# Recombination current of a GaP diode below turn-on, in the uniform-field approximation

Dear colleague,

The current that you measure on a GaP light-emitting diode below turn-on contains a part due to electrons and holes that recombine through traps inside the junction. This letter derives that part from stated premises and evaluates it for a model diode.

## Premises and conventions

The diode is one-dimensional and in steady state. An undoped layer of thickness $W$ lies between a p-type region, which ends at $x=0$, and an n-type region, which begins at $x=W$. The applied voltage $V$ is positive in the forward direction, and current is positive along $+x$, from p to n. "Below turn-on" means here $0<V<V_{bi}$, with the built-in voltage $V_{bi}$ defined below. The elementary charge is $q>0$, and energies are electron energies. I write $v=qV/kT$.

1. Carriers obey Boltzmann statistics. The intrinsic level $E_i(x)$ is the position of the Fermi level at which both densities equal $n_i$.
2. Recombination in the layer goes through one trap level $E_t$ of uniform density $N_t$. The level follows the bands, so $E_t-E_i$ does not depend on $x$. Any degeneracy factor of the trap is absorbed in $E_t$.
3. The quasi-Fermi levels $E_{Fn}$ and $E_{Fp}$ are flat across the layer, and $E_{Fn}-E_{Fp}=qV$.
4. The hole density at $x=0$ keeps its majority value $p_p$, and the electron density at $x=W$ keeps its majority value $n_n$, at every bias considered.
5. The field in the layer is uniform, so $E_i(x)$ is a straight line.

## From the recombination rate to a current

Let $U$ be the net recombination rate per volume. In steady state the continuity equation for holes is

$$\frac{dJ_p}{dx}=-qU .$$

Integration over the layer gives $J_p(0)=J_p(W)+q\int_0^W U\,dx$. The total current is the same at every $x$, so it may be evaluated at $x=0$:

$$J_{tot}=J_n(0)+J_p(0)=J_n(0)+J_p(W)+q\int_0^W U\,dx .$$

The first two terms are the minority currents that enter the p-type and n-type regions. The third is the contribution of the layer, and it is the current sought:

$$J=q\int_0^W U\,dx .$$

## The rate through one trap level

Let $g$ be the fraction of traps that hold an electron. Electrons are captured by empty traps at the rate $c_nN_t\,n(1-g)$ and emitted at the rate $e_nN_t\,g$. In equilibrium the two rates are equal by detailed balance. There $(1-g)/g=e^{(E_t-E_F)/kT}$ and $n=n_ie^{(E_F-E_i)/kT}$, so that

$$e_n=c_n n_1,\qquad n_1=n_i\,e^{(E_t-E_i)/kT}.$$

The same argument for holes, which are captured by filled traps and emitted by empty ones, gives

$$e_p=c_p p_1,\qquad p_1=n_i\,e^{-(E_t-E_i)/kT}.$$

Hence $n_1p_1=n_i^2$. I take the four coefficients to keep these values under bias, and define the lifetimes $\tau_{n0}=1/(c_nN_t)$ and $\tau_{p0}=1/(c_pN_t)$.

In steady state the trap occupation is constant, so the net capture rates of electrons and holes are equal, and both equal $U$:

$$U=\frac{n(1-g)-n_1g}{\tau_{n0}}=\frac{pg-p_1(1-g)}{\tau_{p0}} .$$

The second equality is linear in $g$. With $D=\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)$ its solution is

$$g=\frac{\tau_{p0}n+\tau_{n0}p_1}{D},\qquad 1-g=\frac{\tau_{p0}n_1+\tau_{n0}p}{D}.$$

On insertion into the first expression for $U$, the terms in $nn_1$ cancel, and the Shockley–Read–Hall rate remains:

$$U=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)} .$$

## The rate as a function of one variable

Measure the mean of the two quasi-Fermi levels from the intrinsic level:

$$u(x)=\frac{1}{kT}\left[\frac{E_{Fn}+E_{Fp}}{2}-E_i(x)\right].$$

Since $E_{Fn}$ lies $qV/2$ above this mean and $E_{Fp}$ lies $qV/2$ below it, Boltzmann statistics give

$$n=n_i\,e^{v/2}e^{u},\qquad p=n_i\,e^{v/2}e^{-u}.$$

Their product is $n_i^2e^{v}$ at every $x$, and the numerator of $U$ becomes

$$n_i^2(e^{v}-1)=n_i^2\,e^{v/2}\,2\sinh(v/2).$$

For the denominator, introduce

$$z=\sqrt{\frac{\tau_{p0}}{\tau_{n0}}}\;e^{u}.$$

The terms in $n$ and $p$ then combine to

$$\tau_{p0}n+\tau_{n0}p=n_i\,e^{v/2}\sqrt{\tau_{n0}\tau_{p0}}\left(z+\frac1z\right).$$

In the trap terms, the ratio of lifetimes can be moved into the exponents:

$$\tau_{p0}n_1+\tau_{n0}p_1=2n_i\sqrt{\tau_{n0}\tau_{p0}}\,\cosh\!\left[\frac{E_t-E_i}{kT}+\frac12\ln\frac{\tau_{p0}}{\tau_{n0}}\right].$$

With the abbreviation

$$b=e^{-qV/2kT}\cosh\!\left[\frac{E_t-E_i}{kT}+\frac12\ln\frac{\tau_{p0}}{\tau_{n0}}\right]$$

the whole denominator is $n_ie^{v/2}\sqrt{\tau_{n0}\tau_{p0}}\,(z+1/z+2b)$. Therefore

$$U=\frac{n_i}{\sqrt{\tau_{n0}\tau_{p0}}}\;\frac{2\sinh(v/2)}{z+1/z+2b}.$$

The position enters through $z$ alone, because $b$ contains no quantity that depends on $x$.

## The uniform field

Premise 4 fixes $u$ at the edges. From $p(0)=p_p$ and $n(W)=n_n$ follow

$$u(0)=\ln\frac{n_ie^{v/2}}{p_p},\qquad u(W)=\ln\frac{n_n}{n_ie^{v/2}} .$$

Define the built-in voltage by

$$V_{bi}=\frac{kT}{q}\ln\frac{p_pn_n}{n_i^2}.$$

The rise of $u$ across the layer is then

$$\theta\equiv u(W)-u(0)=\frac{q(V_{bi}-V)}{kT}.$$

It is positive below turn-on. At $V=0$ it equals $qV_{bi}/kT$, so $V_{bi}$ is the potential difference across the layer in equilibrium.

Premise 5 makes $u$ linear in $x$, with the slope $du/dx=\theta/W$. Since $dz/z=du$,

$$dx=\frac{W}{\theta}\,\frac{dz}{z}.$$

The factor $1/z$ turns $z+1/z+2b$ into a quadratic polynomial:

$$J=\frac{qn_iW}{\sqrt{\tau_{n0}\tau_{p0}}}\;\frac{2\sinh(v/2)}{\theta}\int_{z_1}^{z_2}\frac{dz}{z^2+2bz+1}.$$

The limits are the values of $z$ at the two edges:

$$z_1=\sqrt{\frac{\tau_{p0}}{\tau_{n0}}}\,\frac{n_ie^{v/2}}{p_p},\qquad z_2=\sqrt{\frac{\tau_{p0}}{\tau_{n0}}}\,\frac{n_n}{n_ie^{v/2}}.$$

## Extending the limits

Replace the limits by $0$ and $\infty$. This adds two positive pieces to the integral. As $b>0$, the polynomial exceeds 1 for $z>0$, and it also exceeds $z^2$. Hence

$$\int_0^{z_1}\frac{dz}{z^2+2bz+1}<z_1,\qquad \int_{z_2}^{\infty}\frac{dz}{z^2+2bz+1}<\frac1{z_2}.$$

The condition for the replacement is therefore that $z_1+1/z_2$ be small compared with the full integral

$$f(b)=\int_0^\infty\frac{dz}{z^2+2bz+1}.$$

## Evaluating the integral

**Case $b<1$.** Set $b=\cos\varphi$ with $0<\varphi<\pi/2$. Completing the square gives $(z+\cos\varphi)^2+\sin^2\varphi$, so

$$f=\frac1{\sin\varphi}\left[\arctan\frac{z+\cos\varphi}{\sin\varphi}\right]_0^\infty
=\frac1{\sin\varphi}\left[\frac\pi2-\arctan(\cot\varphi)\right].$$

Because $\arctan(\cot\varphi)=\pi/2-\varphi$ in this range, $f=\varphi/\sin\varphi$.

**Case $b>1$.** Set $b=\cosh\eta$ with $\eta>0$. The polynomial factorises into $(z+e^{-\eta})(z+e^{\eta})$, and partial fractions give

$$f=\frac1{2\sinh\eta}\left[\ln\frac{z+e^{-\eta}}{z+e^{\eta}}\right]_0^\infty=\frac{\eta}{\sinh\eta}.$$

The upper limit contributes $0$ and the lower limit contributes $+2\eta$ to the bracket.

**Case $b=1$.** The integral of $1/(z+1)^2$ is 1, which is the common limit of both expressions as $\varphi\to0$ and $\eta\to0$.

In terms of $b$,

$$f(b)=\begin{cases}\dfrac{\arccos b}{\sqrt{1-b^2}}, & b<1,\\[2ex] 1, & b=1,\\[1ex] \dfrac{\operatorname{arccosh} b}{\sqrt{b^2-1}}, & b>1.\end{cases}$$

## The result

The Sah–Noyce–Shockley current in the uniform-field approximation is

$$\boxed{J=\frac{q\,n_i\,W}{\sqrt{\tau_{n0}\tau_{p0}}}\;\frac{2\sinh(qV/2kT)}{q(V_{bi}-V)/kT}\;f(b)}$$

It holds under premises 1 to 5 with $z_1+1/z_2\ll f(b)$.

## Two consequences for your measurement

**Where the carriers recombine.** For $z>0$ the sum $z+1/z$ has its minimum, 2, at $z=1$. There $\tau_{p0}n=\tau_{n0}p$, and the rate reaches its maximum

$$U_{max}=\frac{n_i}{\sqrt{\tau_{n0}\tau_{p0}}}\,\frac{\sinh(v/2)}{1+b}.$$

Since $\ln z$ rises from $\ln z_1$ with the slope $\theta/W$, the maximum lies at

$$x_m=\frac{W}{\theta}\ln\frac1{z_1},$$

provided that $z_1<1<z_2$. Writing $J=qU_{max}\ell$ defines an effective width of the recombination zone:

$$\ell=\frac{2(1+b)f(b)}{\theta}\,W .$$

**The slope of the semilogarithmic plot.** Define the ideality factor $m$ by $1/m=d\ln J/dv$ at fixed temperature. The thickness $W$ of the undoped layer does not change with bias, so three factors of $J$ vary. The hyperbolic sine contributes $\tfrac12\coth(v/2)$. The factor $1/\theta$ contributes $1/\theta$, because $d\theta/dv=-1$. For the last factor, $db/dv=-b/2$, and differentiation of either branch of $f$ gives

$$f'(b)=\frac{b f(b)-1}{1-b^2}.$$

Together,

$$\frac1m=\frac12\coth\frac v2+\frac1\theta+\frac{b\,[1-bf(b)]}{2f(b)(1-b^2)} .$$

The last term equals $-bf'/(2f)$. It is positive, because the integrand of $f$ decreases as $b$ grows. As $\coth(v/2)>1$ for $V>0$, the sum exceeds $1/2$. At forward biases where $z_1+1/z_2\ll f(b)$, the boxed formula therefore gives $m<2$.

## Numerical illustration: a model GaP diode

Take $T=$ 300 K and $V=$ 1.5 V. The band gap of GaP is $E_g=$ 2.27 eV at 300 K (compiled value, listed by Dahvyd Wing, 2021). All other parameters are assumed and define a model diode:

| Assumed parameter | Value |
|---|---|
| effective density of states, conduction band, $N_c$ | 2 × 10¹⁹ cm$^{-3}$ |
| effective density of states, valence band, $N_v$ | 10¹⁹ cm$^{-3}$ |
| majority hole density $p_p$ | 5 × 10¹⁷ cm$^{-3}$ |
| majority electron density $n_n$ | 10¹⁸ cm$^{-3}$ |
| thickness $W$ of the undoped layer | 200 nm |
| lifetime $\tau_{n0}$ | 10 ns |
| lifetime $\tau_{p0}$ | 40 ns |
| trap level $E_t-E_i$ | 0.7 eV |

**Densities and voltages.** Boltzmann statistics give the intrinsic density

$$n_i=\sqrt{N_cN_v}\;e^{-E_g/2kT},$$

which is 1.21 cm$^{-3}$. The built-in voltage follows as 2.12 V. It exceeds the applied voltage, so the diode is below turn-on. The reduced potential drop across the layer is $\theta=$ 23.8.

**The trap factor.** The definition of $b$ gives $b=$ 0.145. This is less than 1, so the branch with the arccosine applies, and $f(b)=$ 1.44.

**The limits.** The edge values of $z$ give $z_1+1/z_2=$ 2.2 × 10⁻⁵. The pieces added by extending the limits make up a fraction of $f(b)$ that is bounded by the ratio $(z_1+1/z_2)/f(b)$. This ratio is 1.5 × 10⁻⁵.

**The current.** The boxed formula yields

$J=$ 4.67 × 10⁻⁵ A/cm$^2$.

**The recombination zone.** The rate peaks at $x_m=$ 91.3 nm from the p-type edge, and the effective width is $\ell=$ 27.7 nm.

**The slope.** The ideality factor at this bias is $m=$ 1.72. On your semilogarithmic plot the tangent to the model's recombination current rises by one decade per $m(kT/q)\ln 10=$ 102 mV.

The applied voltage $V$ is varied in the figure, which shows the recombination current $J$, integrated numerically between the edges of the layer, for trap levels at $E_t-E_i=$ 0.7 eV and at 0 eV; the temperature is 300 K and the other parameters are those of the table. For the trap at 0.7 eV, $b=1$ is reached at 1.40 V. Well below this voltage its current is smaller and rises more steeply than that of the trap at the intrinsic level, and well above it the two curves nearly coincide.

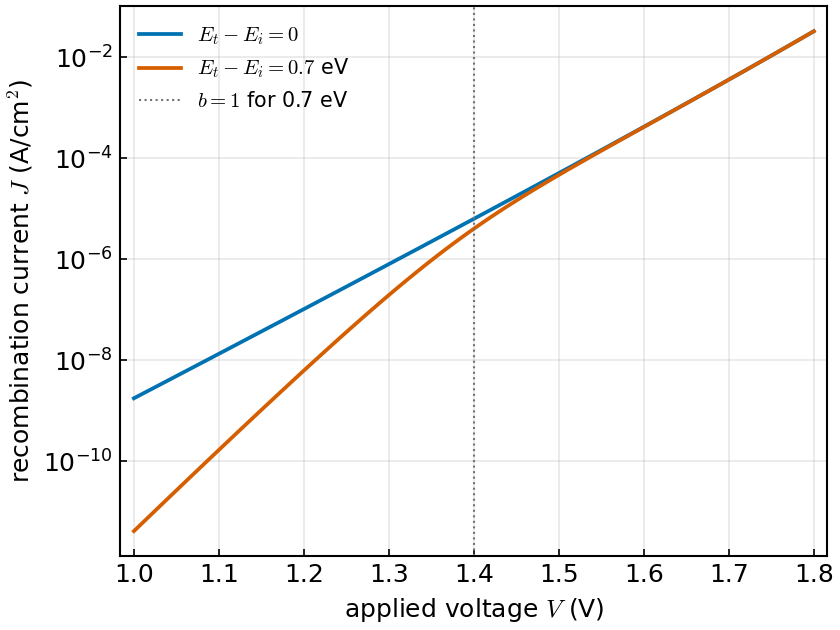

